\textbf{Lecturer.} A uniform beam of radius $b$, intensity $I$ and frequency $\nu$ runs along the axis of a long closed cylinder of radius $R$ and is absorbed at the far end. The liquid is isothermal and Newtonian, with density $\rho$, sound speed $c$, shear viscosity $\mu$ and bulk viscosity $\mu_B$. We omit the beam's spreading and decay along the tank, and take steady, incompressible, parallel flow $u(r)$ far from the ends, positive along the beam. With amplitude attenuation coefficient $\alpha$, the force density is $f=2\alpha I/c$ inside the beam and zero outside. What happens if both viscosities double?

\textbf{Student.} Twice the drag, half the speed.

\textbf{Lecturer.} At fixed $\alpha$, yes. But let viscosity be the sole absorber. For linear waves weakly damped per wavelength, Stokes's law gives
\begin{equation}
\alpha=\frac{2\pi^2\nu^2}{\rho c^3}\left(\frac43\mu+\mu_B\right).
\end{equation}
Drive and drag double together, so nothing changes. Doubling $\mu$ alone less than doubles the drive, so the flow slows. Raising $\nu$ increases the drive alone.

\textbf{Student.} At least a wider beam at the same intensity must be faster. It pushes more liquid.

\textbf{Lecturer.} The liquid has to return, so an opposing pressure gradient $G=dp/dz$ develops. If the beam fills the tank, pressure balances the force and nothing flows. Expect a maximum at intermediate width. Spreading a fixed power should slow the flow; widening the tank eases the return and should speed it up.

\textbf{Student.} That is guesswork. Show me.

\textbf{Lecturer.} Inertia vanishes for steady parallel flow, leaving
\begin{equation}
\frac{\mu}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=G-f\,\Theta(b-r),
\end{equation}
where $\Theta$ is the unit step. Regularity on the axis, continuous velocity and stress at $b$, and $u(R)=0$ give
\begin{equation}
u=-\frac{G(R^2-r^2)}{4\mu}+\frac{f}{4\mu}
\begin{cases}
b^2-r^2+2b^2\ln(R/b), & r\le b,\\
2b^2\ln(R/r), & r>b.
\end{cases}
\end{equation}
Zero net flux, $\int_0^R u\,r\,dr=0$, requires $G=fx^2(2-x^2)$ with $x=b/R$. The Eckart streaming speed on the axis is therefore
\begin{equation}
u(0)=\frac{\alpha Ib^2}{2\mu c}\,g(x),\qquad g(x)=2\ln\frac1x-1+x^2.
\end{equation}
Inserting $\alpha$ and the power $P=\pi b^2I$,
\begin{equation}
u(0)=\frac{\pi\nu^2P}{\rho c^4}\left(\frac43+\frac{\mu_B}{\mu}\right)g(x).
\end{equation}
The viscosities enter through their ratio. Since $g'=-2(1-x^2)/x<0$, both predictions at fixed power hold. At fixed $I$ and $R$, the speed follows $x^2g$, which peaks where $\ln(1/x)=1-x^2$, at $x=$ 0.451.

\textbf{Student.} How large are the effects?

\textbf{Lecturer.} In place of concentrated sulfuric acid, take a model liquid with assumed $\rho=$ 1800 kg/m$^3$, $c=$ 1300 m/s, $\mu=$ 0.02 Pa\,s and $\mu_B=$ 0.02 Pa\,s. Set $\nu=$ 950 kHz, $I=$ 0.1 W/cm$^2$, $b=$ 15 mm and $R=$ 40 mm. The model gives $\alpha=$ 0.210 m$^{-1}$ and $u(0)=$ 1.00 mm/s. Change one thing at a time:

\begin{center}
\begin{tabular}{lcc}
Change & $u(0)$ (mm/s) & New/old\\
\hline
Both viscosities doubled & 1.00 & 1\\
$\mu$ alone doubled & 0.788 & 0.786\\
$\nu$ raised by half & 2.26 & 2.25\\
$R$ doubled & 2.17 & 2.16\\
$b$ doubled, fixed $P$ & 0.125 & 0.125\\
$b$ raised by a fifth, fixed $I$ & 1.05 & 1.04\\
$b$ doubled, fixed $I$ & 0.502 & 0.500
\end{tabular}
\end{center}

\textbf{Student.} The last row has four times the power and about half the speed?

\textbf{Lecturer.} Yes. Doubling $b$ carries $x$ from 0.375 past the maximum to 0.750. The factor $g$ falls by a factor of 8.00, which outweighs the fourfold power.

The plot below shows $u(0)$ against the beam radius for our model liquid, with $R=$ 40 mm and $\nu=$ 950 kHz, once at fixed $I=$ 0.1 W/cm$^2$ and once at fixed $P=$ 0.707 W, so that the curves cross at our original $b=$ 15 mm. At fixed power the speed falls steadily as the beam widens, while at fixed intensity it first rises to a maximum at $b=$ 18.0 mm. Both curves reach zero when the beam fills the tank.

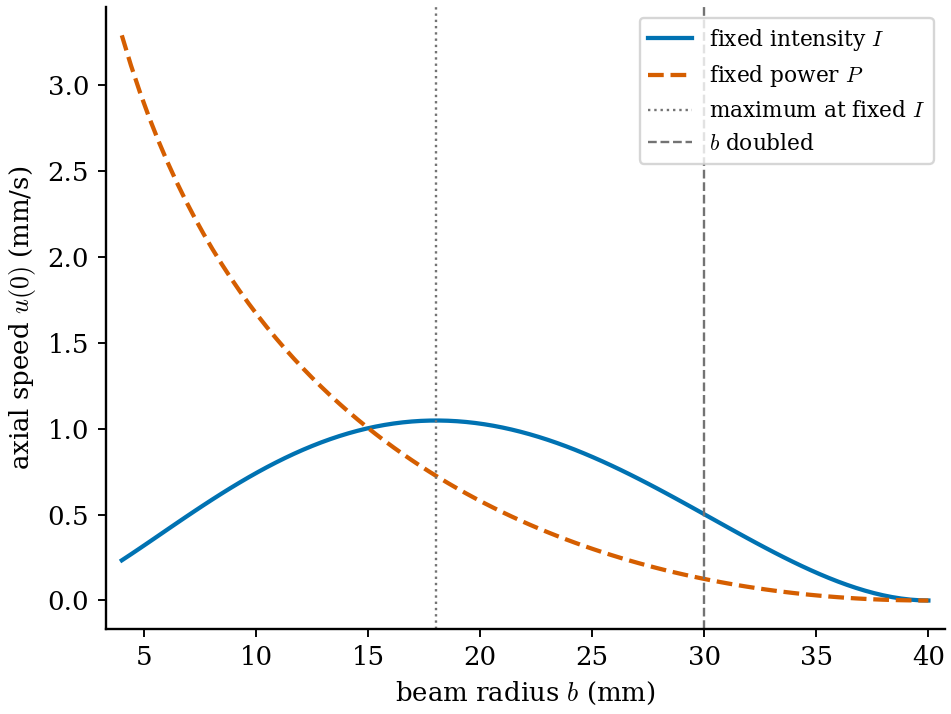

